\section{Edge correction for degenerate carriers}

\subsection*{Problem}

An abrupt planar Ge Esaki diode at 77 K has uniform doping $N_D=0.02$ nm$^{-3}$ and $N_A=0.04$ nm$^{-3}$, assumed fully ionised. The model has parabolic bands with assumed density-of-states masses $m_n=0.5\,m_e$ (all conduction valleys together) and $m_p=0.3\,m_e$. The gap $E_g=0.66$ eV (300 K, listed by Wing 2021) and the static relative permittivity 16.2 (300 K, listed by Ioffe Institute) are compiled values, assumed to hold unchanged at the diode's temperature and doping. There is no interface charge. Find the effective barrier, the peak field and the equivalent space-charge width at equilibrium.

\subsection*{Solution}

Let $\eta=(E_F-E_c)/kT$ and
\begin{equation}
F_j(\eta)=\frac{1}{\Gamma(j+1)}\int_0^\infty\frac{t^j\,dt}{1+e^{t-\eta}},\qquad F_{3/2}'=F_{1/2}.
\end{equation}
The electron density is $n=N_cF_{1/2}(\eta)$ with $N_c=2(2\pi m_nkT/h^2)^{3/2}$. Neutrality in the n-type bulk, $N_D=N_cF_{1/2}(\eta_n)$, gives $\eta_n=7.99$ and a Fermi energy in the band $\xi_n=kT\eta_n=53.0$ meV. The same steps for holes, with $\eta$ measured from the valence band edge into the band, give $\eta_p=21.4$ and $\xi_p=142$ meV.

With $E_F$ flat across the n side, the potential $\psi$ obeys $q\,d\psi=kT\,d\eta$. Neglecting holes there, multiply Poisson's equation by $d\psi/dx$ and integrate from the field-free bulk:
\begin{equation}
\frac{\varepsilon\mathcal{E}^2}{2}=kT\left\{N_D(\eta_n-\eta)-N_c\left[F_{3/2}(\eta_n)-F_{3/2}(\eta)\right]\right\}.
\end{equation}
At the metallurgical plane, drop $F_{3/2}(\eta)$ and call the potential drop on the n side $\phi_n$. Then
\begin{equation}
\frac{\varepsilon\mathcal{E}_m^2}{2}=qN_D(\phi_n-\delta_n),\qquad \delta_n=\frac{kT}{q}\frac{F_{3/2}(\eta_n)}{F_{1/2}(\eta_n)}.
\end{equation}
The p side gives the same field with $N_A$, $\phi_p$ and $\delta_p$. For forward bias $V$, with each majority quasi-Fermi level flat on its own side, $q(\phi_n+\phi_p)=E_g+\xi_n+\xi_p-qV$. Adding the two drops gives
\begin{equation}
B=E_g+\xi_n+\xi_p-q(\delta_n+\delta_p)-qV=\frac{\varepsilon\mathcal{E}_m^2}{2}\left(\frac1{N_D}+\frac1{N_A}\right).
\end{equation}

For $\eta\gg1$, $F_j\to\eta^{j+1}/\Gamma(j+2)$, so $q\delta\to\frac25\xi$ and
\begin{equation}
B\to E_g+\tfrac35(\xi_n+\xi_p)-qV.
\end{equation}

The edge correction from the Fermi integrals stays above its degenerate limit and approaches it as $\eta$ grows. Both are plotted as $q\delta/kT$ against the bulk value of $\eta$, a relation that holds for either side of the junction. The vertical lines mark $\eta_n$ and $\eta_p$ of this diode at 77 K; the limit is closer on the more strongly degenerate p side.

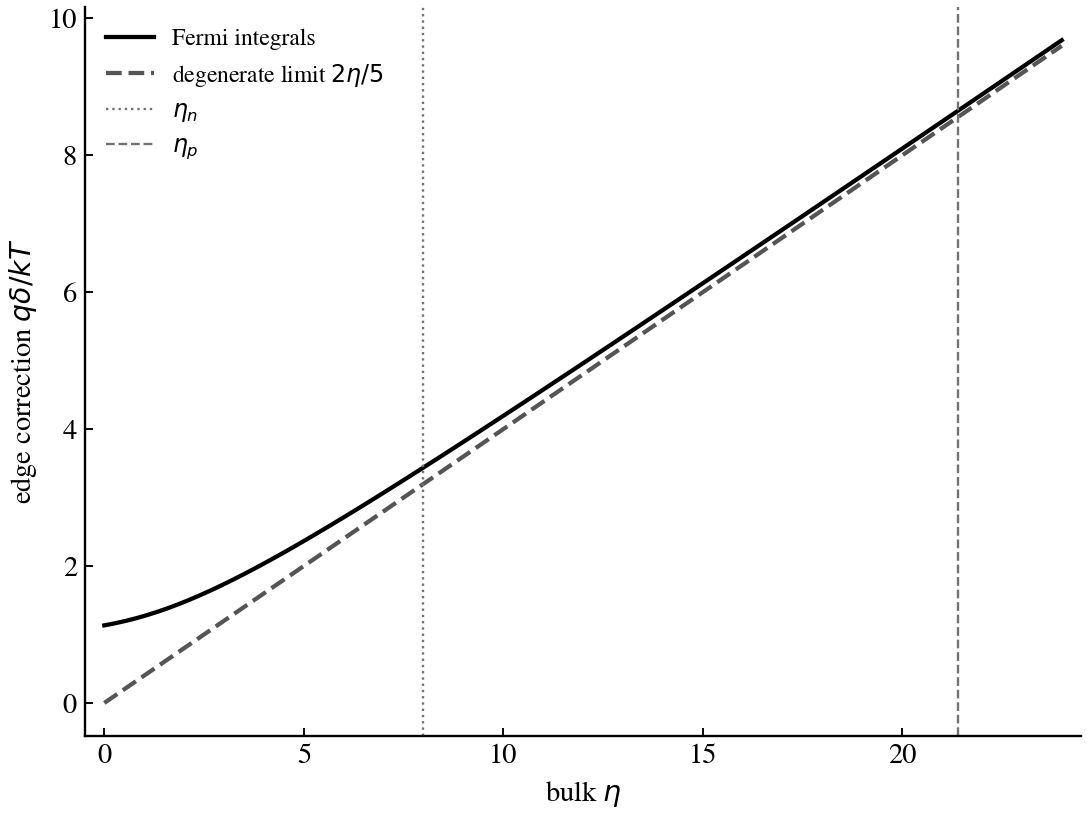

At $V=0$ the Fermi integrals give $q\delta_n=22.8$ meV and $q\delta_p=57.4$ meV, hence
\begin{equation}
B=774.8\ \mathrm{meV}.
\end{equation}
The degenerate limit gives 777.0 meV, which is higher by 2.2 meV.

The peak field is
\begin{equation}
\mathcal{E}_m=\left[\frac{2B}{\varepsilon(1/N_D+1/N_A)}\right]^{1/2}=0.152\ \mathrm{V/nm}.
\end{equation}
Define equivalent widths by $\varepsilon\mathcal{E}_m=qN_Dw_n=qN_Aw_p$. Their sum is
\begin{equation}
W=w_n+w_p=\frac{2B}{q\mathcal{E}_m}=10.2\ \mathrm{nm}.
\end{equation}
Setting $\delta_n=\delta_p=0$ would instead give 10.7 nm.

The dropped terms can now be checked. At the metallurgical plane $\eta=-73.3$ for electrons and $-26.2$ for holes, so each $F_{3/2}$ is below one millionth of its bulk value. The neglected minority terms, $kTN_vF_{3/2}$ for holes on the n side and $kTN_cF_{3/2}$ for electrons on the p side, are largest at this plane. There they are below one millionth of $kTN_D$ and $kTN_A$, respectively.